Remainder functional of a global hybrid in a four-site model

General statement

Let T be the kinetic energy, W the electron repulsion and a (0 ≤ a ≤ 1) the fraction of nonlocal exchange. At fixed density n, F[n] is the minimum of ⟨T + W⟩ over all states, and F_a[n] is the minimum of ⟨T + aW⟩ over single determinants. The remainder functional of the generalised Kohn–Sham scheme is R_a = F − F_a. The Kohn–Sham determinant Φ_KS minimises ⟨T⟩ at density n. It defines T_s = ⟨T⟩, the Hartree and exchange energies E_H + E_x = ⟨W⟩, and the correlation energy E_c = F − T_s − E_H − E_x. Adding and subtracting T_s + a(E_H + E_x) gives

R_a = (1 − a)(E_H + E_x) + E_c + Δ_a,
Δ_a = ⟨Φ_KS|T + aW|Φ_KS⟩ − F_a ≥ 0.   (1)

The inequality holds because Φ_KS is among the determinants searched for F_a.

For small a, assume that Φ_KS is the nondegenerate ground state of a local potential and that the minimising determinant varies smoothly with a. Let φ_i and φ_b be real occupied and empty spin orbitals with energies ε_i and ε_b. Mixing φ_b into φ_i with amplitudes κ_ib of order a, at fixed density, changes ⟨T + aW⟩ by

Σ_ib [(ε_b − ε_i)|κ_ib|² + 2a u_ib Re κ_ib] + O(a³),

where u_ib = ⟨i|v_x^NL − v_x|b⟩ and v_x^NL is the Fock exchange operator of Φ_KS. Local potentials contribute constants at fixed density, so the Kohn–Sham potential has been added, and a times the Hartree and local exchange potentials subtracted. The local exchange potential v_x obeys the optimised-effective-potential equation

Σ_ib u_ib φ_i φ_b/(ε_b − ε_i) = 0   (2)

at every point. The unconstrained minimum, κ_ib = −a u_ib/(ε_b − ε_i), therefore preserves the density to first order, and

Δ_a = a² Σ_ib u_ib²/(ε_b − ε_i) + O(a³).   (3)

The sum is the magnitude of the singles term of second-order Görling–Levy theory.

The model

Take electrons of one spin on sites, with repulsion between site occupations. A determinant with density matrix γ has ⟨n̂_j n̂_k⟩ = n_j n_k − |γ_jk|² for j ≠ k. For one electron |γ_jk|² = n_j n_k, and for one hole |γ_jk|² = (1 − n_j)(1 − n_k). In both cases the density fixes ⟨W⟩, so Δ_a = 0. A nonzero Δ_a thus needs at least two electrons on four sites.

Represent a homonuclear diatomic molecule such as N₂ by two such electrons, with sites 1, 2 on one atom and 3, 4 on the other:

T = −t(c₁†c₂ + 2c₂†c₃ + c₃†c₄ + h.c.),
W = U(n̂₁n̂₂ + n̂₃n̂₄).

The hopping ratio 2, t = 2 eV and U = 8 eV are assumed, so all numbers are the model's. The functionals are evaluated at n_j = 1/2. Define K = 2√2 t and g = aU/K.

Search over determinants

Write γ = (1 + Q)/2, with Q Hermitian, Q² = 1 and zero diagonal. Then

⟨T + aW⟩ = −t Re(Q₁₂ + 2Q₂₃ + Q₃₄) + (aU/4)(2 − |Q₁₂|² − |Q₃₄|²).

Set |Q₂₃| = sin χ with 0 ≤ χ ≤ π/2. The rows of Q are unit vectors, so |Q₁₂| and |Q₃₄| cannot exceed cos χ. The lowest value at given χ is reached by Q₁₂ = Q₃₄ = cos χ, Q₂₃ = −Q₁₄ = sin χ and Q₁₃ = Q₂₄ = 0, which satisfies Q² = 1. With δ = π/4 − χ it is

−K cos δ + (aU/4)(1 − sin 2δ).

At a = 0 the minimum is δ = 0, giving T_s = −K, E_H = U/2 and E_x = −U/4. For a > 0, σ = sin δ obeys gσ² + σ − g/2 = 0. The root in the allowed range is the minimum, and

σ = g/[1 + √(1 + 2g²)],
Δ_a = K[(1 + gσ/2)√(1 − σ²) − 1],   (4)
F_a = −K + aU/4 − Δ_a.

Search over all states

In the basis |jk⟩ of occupied sites, j < k, the off-diagonal elements of T + W are nonpositive and connect all six states. By the Perron–Frobenius theorem the ground state is nondegenerate and positive. It is therefore unchanged by reflection and by interchange of occupied and empty sites, and lies in the span of (|12⟩ + |34⟩)/√2, (|13⟩ + |24⟩)/√2 and (|14⟩ + |23⟩)/√2. Its density is 1/2 on each site, so its energy is F.

In this basis T + W is tridiagonal, with diagonal (U, 0, 0) and off-diagonal elements −2t. Hence F is the lowest root of E³ − UE² − K²E + UK²/2 = 0:

F = U/3 − (2ρ/3) cos{(1/3) arccos[U(9K² − 4U²)/(4ρ³)]},   (5)

with ρ = √(U² + 3K²).

Comparison with the general statement

Expanding (4) gives

Δ_a = (1/8)a²U²/K − (5/128)a⁴U⁴/K³ + O(a⁶).   (6)

With S = sin(π/8) and C = cos(π/8), the Kohn–Sham orbitals and energies are

even, occupied: (S, C, C, S)/√2, −(√2 + 1)t
odd, occupied: (C, S, −S, −C)/√2, −(√2 − 1)t
even, empty: (C, −S, −S, C)/√2, (√2 − 1)t
odd, empty: (S, −C, C, −S)/√2, (√2 + 1)t.

The Fock operator has elements −U/(2√2) between sites 1, 2 and between sites 3, 4. It couples orbitals of equal parity, with elements −U/4 (even) and +U/4 (odd). Both transitions have gap K and the same product φ_iφ_b, so a constant v_x solves (2). The sum in (3) is then 2(U/4)²/K = (1/8)U²/K, in agreement with (6).

The density stays uniform for every U, so Görling–Levy theory is here the perturbation series in W. In the three-state basis, T has eigenvalues −K, 0 (singly excited) and K (doubly excited). W couples the first to the other two by U/(2√2) and U/4. The singles term is therefore −(1/8)U²/K, as stated after (3), and the doubles term is −(1/32)U²/K.

Numbers

With K = 5.657 eV, equation (5) gives F = -4.680 eV and E_c = -1.023 eV, while E_H + E_x = 2.000 eV. Equations (1) and (4) give, in eV:

a | Δ_a | (1/8)a²U²/K | R_a
0.1 | 0.0141 | 0.0141 | 0.791
0.5 | 0.3120 | 0.3536 | 0.289
1 | 1.0035 | 1.4142 | -0.020

At a = 0.5, F_a = -4.969 eV, and the difference F − F_a = 0.289 eV equals the tabulated remainder. There Δ_a is 0.883 times its second-order value. Without Δ_a the remainder would be -0.023 eV, of the opposite sign.

The remainder R_a is plotted against a at t = 2 eV and U = 8 eV, with Δ_a taken from (4), taken to second order, and left out. The three curves meet at a = 0, but without Δ_a the remainder turns negative already at a = 0.49, whereas the exact one stays positive until close to a = 1. The second-order form follows the exact curve at small a and lies above it by 0.41 eV at a = 1.

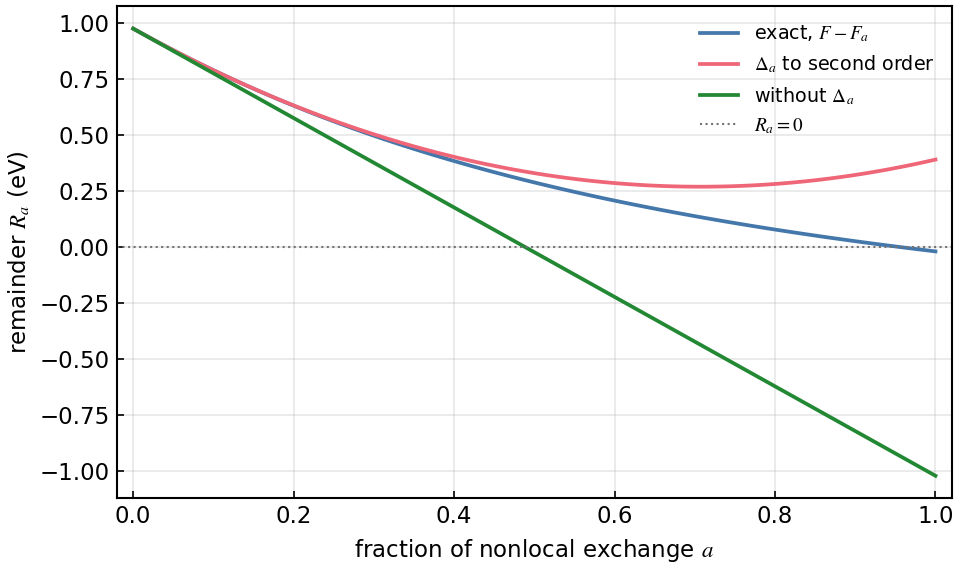

